# Branching-diagram dimension of the $N$-electron spin space

**Conventions.** $N$ electrons occupy $N$ distinct orthonormal spatial orbitals, one each, forming $N$ open shells. Any further orbital is empty or doubly occupied; a doubly occupied orbital is a singlet and does not change the counting. Spins are measured in units of $\hbar$, so $\hat S^2$ has eigenvalues $S(S+1)$ and $\hat S_z$ has eigenvalues $M$. A multiplet is a set of $2S+1$ states with $M=-S,\dots,S$, connected by the ladder operators $\hat S_\pm$. The number of independent multiplets of spin $S$ is written $f(N,S)$, with $S=N/2,\,N/2-1,\dots$ down to $0$ or $1/2$. The binomial coefficient $\binom{N}{k}$ is zero for $k<0$ and for $k>N$.

## Problem 1. Determinants and spin functions

Count the Slater determinants of the configuration, in total and at fixed $M$. Show that $f(N,S)$ is the number of its configuration state functions (CSFs), the independent antisymmetric spin eigenfunctions with given $S$ and $M$.

**Solution.** Each open shell carries spin $\alpha$ or $\beta$, which gives $2^N$ spin products. A product with $k$ factors $\beta$ has $M=N/2-k$, so the number with given $M$ is

$$d(N,M)=\binom{N}{N/2-M}=d(N,-M).$$

Multiply each spin product by the product of the spatial orbitals, taken in a fixed order, and antisymmetrise. Because the orbitals are distinct and orthonormal, different spin products give orthonormal determinants. The antisymmetriser commutes with the total spin operators, so this one-to-one map preserves $S$ and $M$. Each multiplet of spin $S$ contains one state for each $M$ with $\lvert M\rvert\le S$. There are therefore $f(N,S)$ CSFs for each such $M$.

## Problem 2. The recursion

Derive a recursion for $f(N,S)$ by adding one electron at a time, and evaluate it up to $N=5$.

**Solution.** By the Clebsch–Gordan series, a multiplet of spin $S'>0$ coupled to a spin $1/2$ gives one multiplet of spin $S'+1/2$ and one of spin $S'-1/2$. A singlet gives a single doublet. A multiplet of spin $S$ thus descends from a parent of spin $S-1/2$ or $S+1/2$, and each such parent supplies one:

$$f(N,S)=f(N-1,S-\tfrac12)+f(N-1,S+\tfrac12).$$

The starting values are $f(0,0)=1$ and $f(0,S)=0$ for $S>0$. The boundary condition $f(N,-\tfrac12)=0$ for odd $N$ removes the parent that a singlet lacks. Repeated use gives:

| $N$ | values of $S$ | $f(N,S)$, in the same order |
|---|---|---|
| 1 | 1/2 | 1 |
| 2 | 0, 1 | 1, 1 |
| 3 | 1/2, 3/2 | 2, 1 |
| 4 | 0, 1, 2 | 2, 3, 1 |
| 5 | 1/2, 3/2, 5/2 | 5, 4, 1 |

Each multiplet is labelled by its sequence of intermediate spins $S_1,S_2,\dots,S_N=S$, where $S_j$ is the spin of the first $j$ open shells. The sequence is a path in the $(N,S)$ plane that starts at the origin, rises or falls by $1/2$ at each step and stays at $S\ge0$. These paths form the branching diagram, and $f(N,S)$ counts those ending at $(N,S)$. Two different paths differ in an eigenvalue of some Hermitian operator $\hat S_j^2$, so their spin functions are orthogonal.

## Problem 3. The closed form

Solve the recursion.

**Solution.** Put $k=N/2-S$ and try

$$g(N,S)=\binom{N}{k}-\binom{N}{k-1}.$$

The parent $(N-1,S-\tfrac12)$ has the same $k$, and the parent $(N-1,S+\tfrac12)$ has $k-1$. Adding their values of $g$ and applying Pascal's rule twice gives

$$\left[\binom{N-1}{k}+\binom{N-1}{k-1}\right]-\left[\binom{N-1}{k-1}+\binom{N-1}{k-2}\right]=\binom{N}{k}-\binom{N}{k-1}.$$

So $g$ obeys the recursion. It also has $g(0,0)=1$ and $g(0,S)=0$ for $S>0$. At $S=-\tfrac12$ the two lower indices are $(N+1)/2$ and $(N-1)/2$; they add up to $N$, so the binomial coefficients are equal and $g=0$. By induction on $N$, $f=g$.

Since $\binom{N}{k-1}=\binom{N}{k}\,k/(N-k+1)$, the difference equals $\binom{N}{k}(N-2k+1)/(N-k+1)$. With $N-2k=2S$ and $N-k=N/2+S$,

$$\boxed{f(N,S)=\binom{N}{N/2-S}-\binom{N}{N/2-S-1}=\frac{(2S+1)\,N!}{(N/2+S+1)!\,(N/2-S)!}}$$

## Problem 4. Completeness and singlets

Show that the multiplets account for all $2^N$ states. Find the ratio of CSFs to determinants at $M=S$, and the number of singlets for $N=2n$.

**Solution.** The closed form reads $f(N,S)=d(N,S)-d(N,S+1)$. A sum over $S$ therefore telescopes:

$$\sum_{S\ge\lvert M\rvert}f(N,S)=d(N,M).$$

Write $2S+1$ as a sum of ones over $M=-S,\dots,S$, exchange the two sums and use the binomial theorem:

$$\sum_S(2S+1)f(N,S)=\sum_M\sum_{S\ge\lvert M\rvert}f(N,S)=\sum_{k=0}^{N}\binom{N}{k}=2^N.$$

The orthogonal branching-diagram functions thus form a complete basis. At $M=S$, spin adaptation shortens the expansion by the factor

$$\frac{f(N,S)}{d(N,S)}=\frac{2S+1}{N/2+S+1}.$$

For $N=2n$ and $S=0$ this gives

$$f(2n,0)=\frac{1}{n+1}\binom{2n}{n}=C_n,$$

the $n$th Catalan number. The recursion at $S=0$ also gives $f(2n-1,\tfrac12)=C_n$ for $n\ge1$.

As the number $N$ of open shells grows, the counts $f(N,S)$ for $S=0$, 1 and 2 rise almost exponentially, as the plot shows together with the determinant counts $2^N$ and $d(N,0)$. The curves interpolate the closed forms between the even values of $N$, the only ones at which these spins occur. The singlets are fewer than the $M=0$ determinants by the factor $N/2+1$, so spin adaptation shortens the expansion but does not remove its rapid growth.

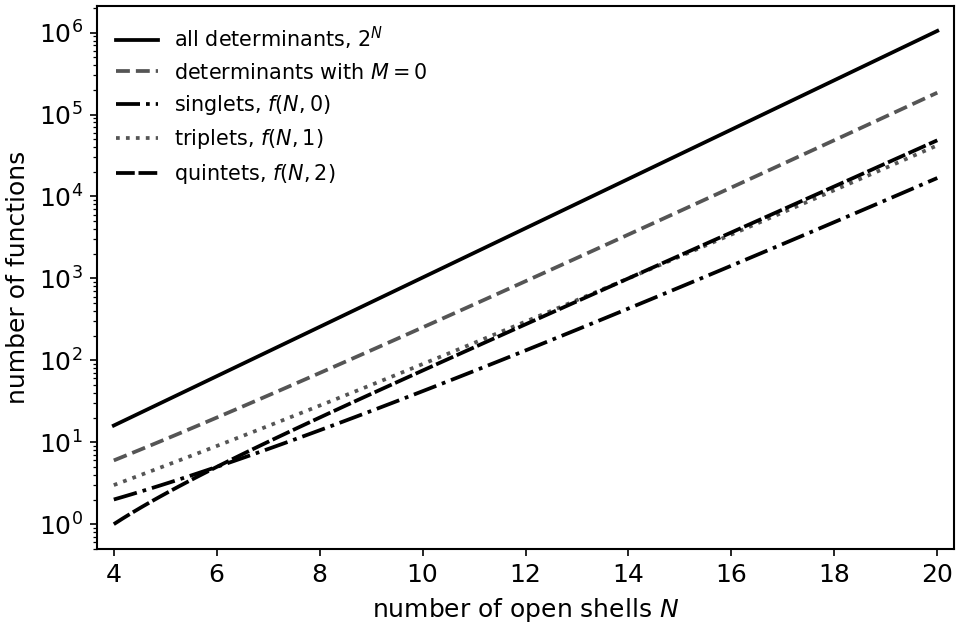

## Problem 5. Two Mn²⁺ ions in MnO

Model a pair of $d^5$ ions, A and B, by ten orthonormal $d$ orbitals, five on each ion and each singly occupied. Find the number of CSFs of each spin and the block sizes of a spin-free Hamiltonian in this space. Check the result with the trace of $\hat S^2$ at $M=0$.

**Solution.** For $N=10$ the formulas give:

| $S$ | determinants $d(10,S)$ | CSFs $f(10,S)$ | states $(2S+1)f(10,S)$ |
|---|---|---|---|
| 0 | 252 | 42 | 42 |
| 1 | 210 | 90 | 270 |
| 2 | 120 | 75 | 375 |
| 3 | 45 | 35 | 245 |
| 4 | 10 | 9 | 81 |
| 5 | 1 | 1 | 11 |

The last column adds up to 1024, which is $2^{10}$. The CSF column adds up to 252, the number of determinants with $M=0$.

A spin-free Hamiltonian commutes with all components of the total spin. In the CSF basis its $M=0$ matrix therefore splits into six blocks, whose sizes are the entries of the CSF column. The singlet block has dimension $C_5$, that is 42, one sixth of the number of determinants.

For the check, use $\hat S^2=\hat S_-\hat S_++\hat S_z^2+\hat S_z$. Acting on an $M=0$ determinant, $\hat S_+$ produces a sum of five orthonormal determinants, so each diagonal element of $\hat S^2$ is 5. The trace is this value times $d(10,0)$, or 1260. In the CSF basis it is $\sum_S S(S+1)f(10,S)$, which gives 1260 as well.

## Problem 6. Resolution by the spins of the ions

Classify the multiplets of the pair by the ionic spins $S_A$ and $S_B$. How many have both ions in the high-spin state?

**Solution.** By Problem 2, five open shells give five doublets, four quartets and one sextet. Each choice of one multiplet on A and one on B yields each total spin from $\lvert S_A-S_B\rvert$ to $S_A+S_B$ once. Hence

$$f(10,S)=\sum_{\lvert S_A-S_B\rvert\le S\le S_A+S_B}f(5,S_A)\,f(5,S_B),$$

where the sum runs over $S_A$ and $S_B$. In the table, rows with unequal spins include both assignments to the ions.

| ionic spins | allowed $S$ | multiplets for each allowed $S$ |
|---|---|---|
| 1/2, 1/2 | 0, 1 | 25 |
| 1/2, 3/2 | 1, 2 | 40 |
| 1/2, 5/2 | 2, 3 | 10 |
| 3/2, 3/2 | 0 to 3 | 16 |
| 3/2, 5/2 | 1 to 4 | 8 |
| 5/2, 5/2 | 0 to 5 | 1 |

Adding the rows that contain a given $S$ reproduces the CSF column of Problem 5. Singlets require $S_A=S_B$, and their count is 25 + 16 + 1 = 42. The high-spin product $S_A=S_B=5/2$ contains one multiplet of each $S$, in all 36 of the 1024 states.

## Problem 7. The lowest multiplets of a model pair

Let $\hat{\mathbf s}_i$ be the spin in orbital $i$, and take the model Hamiltonian

$$\hat H=-2K\sum_{i<j\in A}\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j-2K\sum_{i<j\in B}\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j+J\,\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B .$$

The assumed parameters are an intra-ionic exchange $K$ of 0.8 eV and an antiferromagnetic coupling $J$ of 1 meV, both positive. Find the ground state and decide whether the six high-spin multiplets lie below all others.

**Solution.** On one ion, $2\sum_{i<j}\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j=\hat S_A^2-15/4$. Between the ions, $2\,\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B=\hat S^2-\hat S_A^2-\hat S_B^2$. The multiplets of Problem 6 are therefore eigenstates. Measured from the high-spin singlet, their energies are

$$\Delta E=\left(K+\frac J2\right)\left[\frac{35}{2}-S_A(S_A+1)-S_B(S_B+1)\right]+\frac J2\,S(S+1).$$

Both terms are non-negative, and both vanish for $S_A=S_B=5/2$, $S=0$ and for no other choice. This singlet is the non-degenerate ground state. The high-spin multiplets have $\Delta E=JS(S+1)/2$ and span $15\,J$, or 15 meV.

For ionic spins $5/2$ and $3/2$ the square bracket is 5 and $S\ge1$, so their lowest level is $5\,(K+J/2)+J$. For the remaining pairs the bracket is at least 8, which puts them higher. The six high-spin multiplets thus lie below all others when $15\,J<5\,(K+J/2)+J$. The model meets this condition: its other 246 multiplets begin at 4.00 eV.

## Problem 8. The ground-state singlet in determinants

Expand the ground state of Problem 7 in the $M=0$ determinants of the two Mn²⁺ ions, with the orbitals in fixed order.

**Solution.** The sextet states of an ion follow from $\alpha\alpha\alpha\alpha\alpha$ by repeated lowering, so they are symmetric in its five spins. The coefficient $c_k$ of a determinant therefore depends on nothing but the number $k$ of $\beta$ spins on A. Ion B then has $5-k$ of them, and there are $\binom5k^2$ such determinants.

An $M=0$ state is a singlet when $\hat S_+$ annihilates it. Consider an $M=1$ determinant with $k$ spins $\beta$ on A and $4-k$ on B. The operator $\hat S_+$ reaches it from $5-k$ determinants with one more $\beta$ on A, and from $k+1$ determinants with one more $\beta$ on B. Thus

$$(5-k)\,c_{k+1}+(k+1)\,c_k=0,\qquad k=0,\dots,4,$$

which is solved by $c_k=(-1)^k c_0/\binom5k$. Normalisation requires $\sum_k\binom5k^2c_k^2=6c_0^2=1$. With $c_0$ chosen positive,

$$c_k=\frac{(-1)^k}{\sqrt6\,\binom5k}.$$

The values of $c_0$, $c_1$ and $c_2$ are 0.408, −0.0816 and 0.0408, and $c_{5-k}=-c_k$. The determinant with all spins $\alpha$ on A and all spins $\beta$ on B has weight $1/6$. No coefficient vanishes, so the ground state of the model pair contains all 252 determinants with $M=0$, while in the basis coupled through the ionic spins it is a single one of the 42 singlet CSFs.